# Appendix: Superselection-restricted entanglement of the Hubbard dimer

## Conventions

Two sites $A$ and $B$ each carry one spatial orbital for fermions with two internal states $\sigma=\uparrow,\downarrow$. The creation operators $a_\sigma^\dagger$ and $b_\sigma^\dagger$ of the two sites obey the canonical anticommutation relations, and $N_A$ and $N_B$ count the fermions on each site. A site has the four states $0,\uparrow,\downarrow,2$. A basis state $|\alpha,\beta\rangle$ is built on the vacuum with creation operators written from left to right in the order $a_\uparrow^\dagger,a_\downarrow^\dagger,b_\uparrow^\dagger,b_\downarrow^\dagger$. For example,

$$|2,0\rangle=a_\uparrow^\dagger a_\downarrow^\dagger|\mathrm{vac}\rangle,\qquad |{\downarrow},{\uparrow}\rangle=a_\downarrow^\dagger b_\uparrow^\dagger|\mathrm{vac}\rangle=-b_\uparrow^\dagger a_\downarrow^\dagger|\mathrm{vac}\rangle .$$

This basis identifies the Fock space with a tensor product of two site spaces, in which an operator that is even in the fermion operators of one site acts on that site's factor alone. Entanglement refers throughout to this division into sites. Without any superselection rule, the entanglement of a pure state $\psi$ is

$$S(\psi)=-\operatorname{tr}\rho_A\ln\rho_A,\qquad \rho_A=\operatorname{tr}_B|\psi\rangle\langle\psi| .$$

Logarithms are natural, so a maximally entangled pair of qubits has $S=\ln2$.

## Problem 1. Entropy resolved into sectors

Let $\Psi$ be a pure state of definite total number $N$. Let $\Pi_n$ project onto $N_A=n$, and write $\Pi_n|\Psi\rangle=\sqrt{P_n}\,|\psi_n\rangle$ with normalised $\psi_n$, omitting sectors of zero probability. Express $S(\Psi)$ through $P_n$ and $S(\psi_n)$. Do the same for the sectors of the local parity $(-1)^{N_A}$.

**Solution.** The state $\psi_n$ has $N-n$ fermions on $B$. Terms $|\psi_n\rangle\langle\psi_{n'}|$ with $n\ne n'$ therefore vanish under the trace over $B$, and

$$\rho_A=\sum_nP_n\rho_n,\qquad \rho_n=\operatorname{tr}_B|\psi_n\rangle\langle\psi_n| .$$

The $\rho_n$ have orthogonal supports. If $\lambda_{nk}$ are the eigenvalues of $\rho_n$, those of $\rho_A$ are $P_n\lambda_{nk}$. With $\sum_k\lambda_{nk}=1$ it follows that

$$S(\Psi)=-\sum_nP_n\ln P_n+\sum_nP_nS(\psi_n).\tag{A1}$$

At fixed $N$ the parity of $A$ determines that of $B$, so the same argument applies to the normalised projections $\phi_+$ and $\phi_-$ onto even and odd $N_A$. With their probabilities $Q_\pm$,

$$S(\Psi)=-\sum_\pm Q_\pm\ln Q_\pm+\sum_\pm Q_\pm S(\phi_\pm).\tag{A2}$$

## Problem 2. Accessible entanglement

Two parties, one at each site, share a single copy of $\Psi$ and no other state. Each also holds a register, a distinguishable quantum system that contains none of the fermions and starts in a pure state $|1\rangle$. The parties may use local operations and classical communication (LOCC). Under the *number rule* every local Kraus operator commutes with the local fermion number; under the *parity rule* it commutes with the local parity.

Define the accessible entanglement as the largest entanglement of formation that the parties can leave between the registers, averaged over their measurement records. Find its values $E_N$ and $E_P$ under the two rules.

**Solution.** We use three known properties of the entanglement of formation: it equals $S$ on pure states, it is convex, and it does not increase on average under LOCC.

*Upper bound.* By convexity, discarding part of a record cannot raise the average, so let the record $r$ be complete. It corresponds to a product $K_r$ of local Kraus operators, which commutes with every $\Pi_n$ under the number rule. A cross term $|\psi_n\rangle\langle\psi_{n'}|$ thus keeps the factor $\Pi_n$ on its left and $\Pi_{n'}$ on its right. Since $\Pi_{n'}\Pi_n=0$ for $n\neq n'$, it vanishes when the fermions are traced out. The unnormalised state of the registers is

$$\tau_r=\sum_nP_n\,\tau_{r|n},$$

where $\tau_{r|n}$ is what the same protocol produces from the input $\psi_n$. That input yields at most $S(\psi_n)$ on average. Convexity then bounds the average yield from $\Psi$ by $\sum_nP_nS(\psi_n)$.

*Attainment.* Each party measures the local number, which prepares $\psi_n$ with probability $P_n$ and tells both the value of $n$. In the Schmidt decomposition

$$|\psi_n\rangle=\sum_k\sqrt{\lambda_{nk}}\,|k\rangle_A|k\rangle_B$$

all vectors of one site have the same particle number. The unitary that swaps $|k\rangle_A|j\rangle_{\rm reg}$ with $|j\rangle_A|k\rangle_{\rm reg}$, and is the identity on the orthogonal complement of these states, therefore commutes with $N_A$. Together with its counterpart on $B$, it leaves the registers in $\sum_k\sqrt{\lambda_{nk}}\,|k\rangle|k\rangle$, whose entanglement is $S(\psi_n)$. The bound is reached.

Both steps hold with parity projectors in place of the $\Pi_n$. Hence

$$E_N=\sum_nP_nS(\psi_n),\qquad E_P=\sum_\pm Q_\pm S(\phi_\pm).\tag{A3}$$

Equation (A2) gives $E_P\le S(\Psi)$. Applying (A1) to $\phi_+$ and $\phi_-$, each of which has definite total number, gives $E_N\le E_P$. Thus

$$E_N\le E_P\le S(\Psi).\tag{A4}$$

## Problem 3. Delocalised particles

Let $c_\sigma^\dagger=(a_\sigma^\dagger+b_\sigma^\dagger)/\sqrt2$. Find $S$, $E_N$ and $E_P$ for (a) $c_\uparrow^\dagger|\mathrm{vac}\rangle$ and (b) $c_\uparrow^\dagger c_\downarrow^\dagger|\mathrm{vac}\rangle$.

**Solution.** (a) The state is $(|{\uparrow},0\rangle+|0,{\uparrow}\rangle)/\sqrt2$. It has $P_0=P_1=1/2$, and its number sectors coincide with its parity sectors. Each sector contains a product state, so

$$S=\ln2,\qquad E_N=E_P=0 .$$

The entire entropy of one delocalised particle is the first term of (A1), and none of it can be transferred to the registers.

(b) Define the singlet and the symmetric pair state,

$$|s\rangle=\frac{|{\uparrow},{\downarrow}\rangle-|{\downarrow},{\uparrow}\rangle}{\sqrt2},\qquad |d\rangle=\frac{|2,0\rangle+|0,2\rangle}{\sqrt2}.\tag{A5}$$

Each has two equal Schmidt coefficients, so $S(s)=S(d)=\ln2$. Expanding the product and ordering the operators gives

$$c_\uparrow^\dagger c_\downarrow^\dagger|\mathrm{vac}\rangle=\frac{|s\rangle+|d\rangle}{\sqrt2}.$$

The sector $n=1$ contains $s$ with probability $1/2$, while the sectors $n=0$ and $n=2$ contain product states. The parity sectors contain $s$ and $d$ with equal probabilities. Equations (A2) and (A3) give

$$S=\ln4,\qquad E_N=\tfrac12\ln2,\qquad E_P=\ln2 .$$

The state consists of two delocalised particles in separate pairs of modes, each with zero accessible entanglement by part (a). Neither $E_N$ nor $E_P$ is therefore additive.

## Problem 4. Ground state of the half-filled dimer

For $t>0$ and real $U$, find the ground state with $N=2$ of

$$\hat H=-t\,\hat T+U\left(a_\uparrow^\dagger a_\uparrow a_\downarrow^\dagger a_\downarrow+b_\uparrow^\dagger b_\uparrow b_\downarrow^\dagger b_\downarrow\right),\qquad \hat T=\sum_\sigma\left(a_\sigma^\dagger b_\sigma+b_\sigma^\dagger a_\sigma\right).\tag{A6}$$

**Solution.** The two-particle space has six dimensions. The anticommutation relations give

$$\hat T|2,0\rangle=\hat T|0,2\rangle=\sqrt2\,|s\rangle,\qquad \hat T|{\uparrow},{\downarrow}\rangle=-\hat T|{\downarrow},{\uparrow}\rangle=\sqrt2\,|d\rangle ,$$

and $\hat T$ annihilates $|{\uparrow},{\uparrow}\rangle$ and $|{\downarrow},{\downarrow}\rangle$. These last two states and $(|{\uparrow},{\downarrow}\rangle+|{\downarrow},{\uparrow}\rangle)/\sqrt2$ form a triplet of energy zero. The state $(|2,0\rangle-|0,2\rangle)/\sqrt2$ has energy $U$. In the remaining basis $(s,d)$,

$$\hat H=\begin{pmatrix}0&-2t\\-2t&U\end{pmatrix},\qquad \varepsilon_\pm=\frac{U\pm W}{2},\qquad W=\sqrt{U^2+16t^2}.$$

Because $W>|U|$, the eigenvalue $\varepsilon_-$ lies below both zero and $U$, and the ground state is nondegenerate.

The first row of the eigenvalue equation fixes the ratio of the amplitudes of $d$ and $s$ as $-\varepsilon_-/2t=(W-U)/4t$, which is positive. Using $16t^2=(W-U)(W+U)$, the weight of $s$ is

$$p=\frac{16t^2}{16t^2+(W-U)^2}=\frac{W+U}{2W}.$$

The ground state is therefore

$$|\Psi_0\rangle=\sqrt p\,|s\rangle+\sqrt{1-p}\,|d\rangle,\qquad p=\frac12\left(1+\frac{U}{\sqrt{U^2+16t^2}}\right).\tag{A7}$$

## Problem 5. The three entanglements of the dimer

Evaluate $E_N$, $E_P$ and $S$ for $\Psi_0$, and determine how they depend on $U$ at fixed $t$.

**Solution.** The number sectors have $P_1=p$ and $P_0=P_2=(1-p)/2$. Their states are $\psi_1=s$ and the products $|0,2\rangle$ and $|2,0\rangle$. By (A3),

$$E_N=p\ln2=\frac12\left(1+\frac{U}{\sqrt{U^2+16t^2}}\right)\ln2 .\tag{A8}$$

The parity rule keeps $n=0$ and $n=2$ in one sector, so that $\phi_+=d$ with $Q_+=1-p$, and $\phi_-=s$ with $Q_-=p$. Both states have entropy $\ln2$. For every $U$, equations (A3) and (A2) give

$$E_P=\ln2,\qquad S=\ln2-p\ln p-(1-p)\ln(1-p).\tag{A9}$$

Differentiating (A7) and (A9) yields

$$\frac{dp}{dU}=\frac{8t^2}{W^3},\qquad \frac{dS}{dU}=\frac{8t^2}{W^3}\ln\frac{W-U}{W+U}.$$

The first derivative is positive. Hence $E_N$ rises monotonically from zero at $U\to-\infty$, through $\tfrac12\ln2$ at $U=0$, to $\ln2$ at $U\to+\infty$.

The second expression is negative for $U>0$. Hence $S$ falls from $\ln4$ at $U=0$, where $\Psi_0$ is the state of Problem 3(b), to $\ln2$ at $U\to+\infty$. Increasing the repulsion thus lowers the unrestricted entanglement while raising the entanglement accessible under the number rule. In the limit, $\Psi_0$ tends to $s$ and the three quantities in (A4) coincide.

Reversing the sign of $U$ replaces $p$ by $1-p$. This leaves $S$ and $E_P$ unchanged and replaces $E_N$ by $\ln2-E_N$.

Compared with the unrestricted entropy $S$, the parity rule leaves less entanglement at every finite $U$ and the number rule less still, as the plot of (A8) and (A9) against $U/t$ shows in units of $\ln2$. The gap between $S$ and the constant $E_P$ is largest at $U=0$ and closes for strong interaction of either sign. The curve of $E_N$ approaches the other two only for strong repulsion; for strong attraction the ground state tends to $d$, whose entanglement is fully accessible under the parity rule and inaccessible under the number rule.

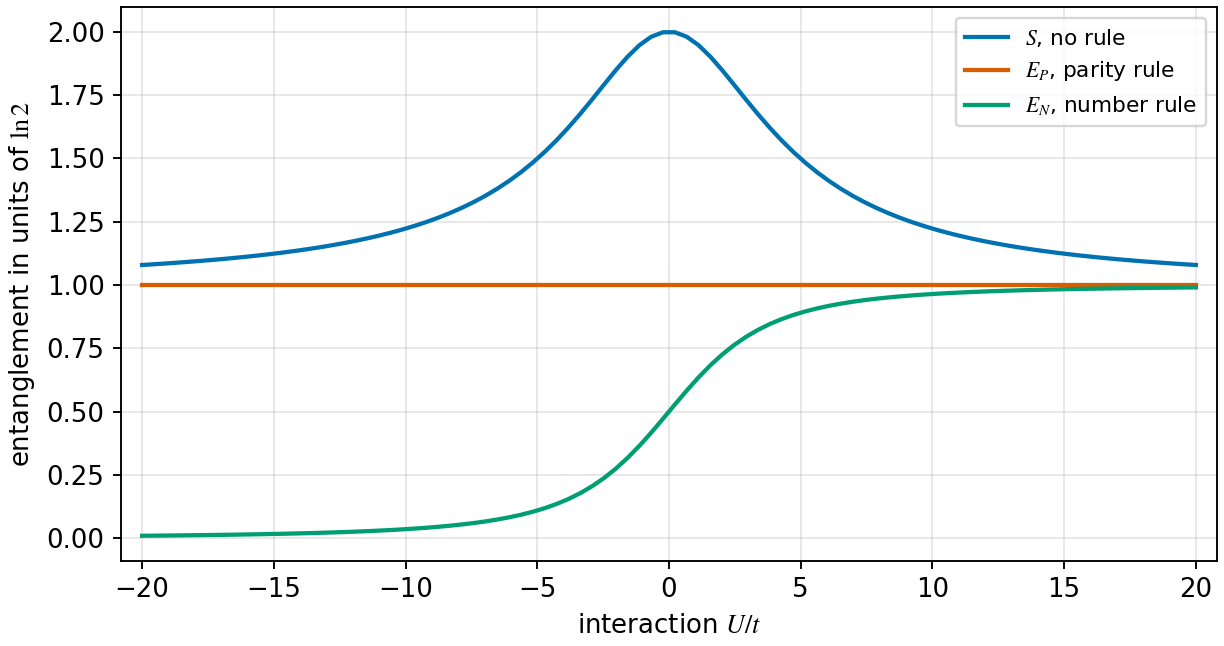

## Problem 6. Two lithium-6 atoms in an optical double well

Two $^6$Li atoms, each of mass $m$ = 6.015 amu, occupy a symmetric double well, one in each of two internal states. Each atom consists of three protons, three neutrons and three electrons, an odd number of fermions, and is therefore a fermion. Take the following model:

- Each well contributes one orbital, the ground state of an isotropic harmonic trap with an assumed frequency $\omega/2\pi$ = 10 kHz. The two orbitals are treated as orthogonal.
- The tunnelling has an assumed value $t/h$ = 100 Hz.
- The interaction is $g\,\delta(\mathbf r_1-\mathbf r_2)$ with $g=4\pi\hbar^2a_{\rm sc}/m$, and its on-site matrix element $U$ is the one retained. The scattering length $a_{\rm sc}$ is an adjustable model parameter.
- The atoms are in the ground state of (A6).

(a) Find $E_N$, $E_P$ and $S$ for the assumed scattering lengths −20, 0, 10, 20 and 50 nm. (b) Find the scattering length at which $E_N=f\ln2$ with $f$ = 0.9.

**Solution.** (a) The orbital is

$$w(r)=(\pi\ell^2)^{-3/4}e^{-r^2/2\ell^2},\qquad \ell=\sqrt{\hbar/m\omega}.$$

The Gaussian integral $\int|w|^4\,d^3r=(2\pi)^{-3/2}\ell^{-3}$ gives

$$U=g\int|w|^4\,d^3r=\sqrt{\frac2\pi}\;\hbar\omega\,\frac{a_{\rm sc}}{\ell}.\tag{A10}$$

Here $\ell$ = 410 nm, and $U/h$ grows by 19.5 Hz per nanometre of scattering length. Equations (A8)–(A10) give the following values for the model.

| $a_{\rm sc}$ (nm) | $U/h$ (Hz) | $U/t$ | $E_N/\ln2=p$ | $E_P/\ln2$ | $S/\ln2$ |
|---|---|---|---|---|---|
| −20 | −389 | -3.89 | 0.151 | 1 | 1.613 |
| 0 | 0 | 0 | 0.500 | 1 | 2.000 |
| 10 | 195 | 1.95 | 0.719 | 1 | 1.857 |
| 20 | 389 | 3.89 | 0.849 | 1 | 1.613 |
| 50 | 973 | 9.73 | 0.962 | 1 | 1.231 |

The first and fourth rows have opposite $U$. They share the same $S$, and their values of $E_N$ add up to $\ln2$.

(b) By (A8), the condition is $p=f$, or $U/W=2f-1$. Solving for $U$ gives

$$\frac Ut=\frac{2(2f-1)}{\sqrt{f(1-f)}} .$$

For $f$ = 0.9 this is $U/t$ = 5.33, so $U/h$ = 533 Hz, and (A10) gives $a_{\rm sc}$ = 27.4 nm. At this point the model has $S$ = 1.018, $E_P$ = 0.693 and $E_N$ = 0.624.

In the protocol of Problem 2, counting the atoms then finds one in each well with probability 0.9, and their singlet is transferred to the registers as one maximally entangled pair of qubits. With probability 0.1 both atoms are found in the same well, and the registers remain in a product state.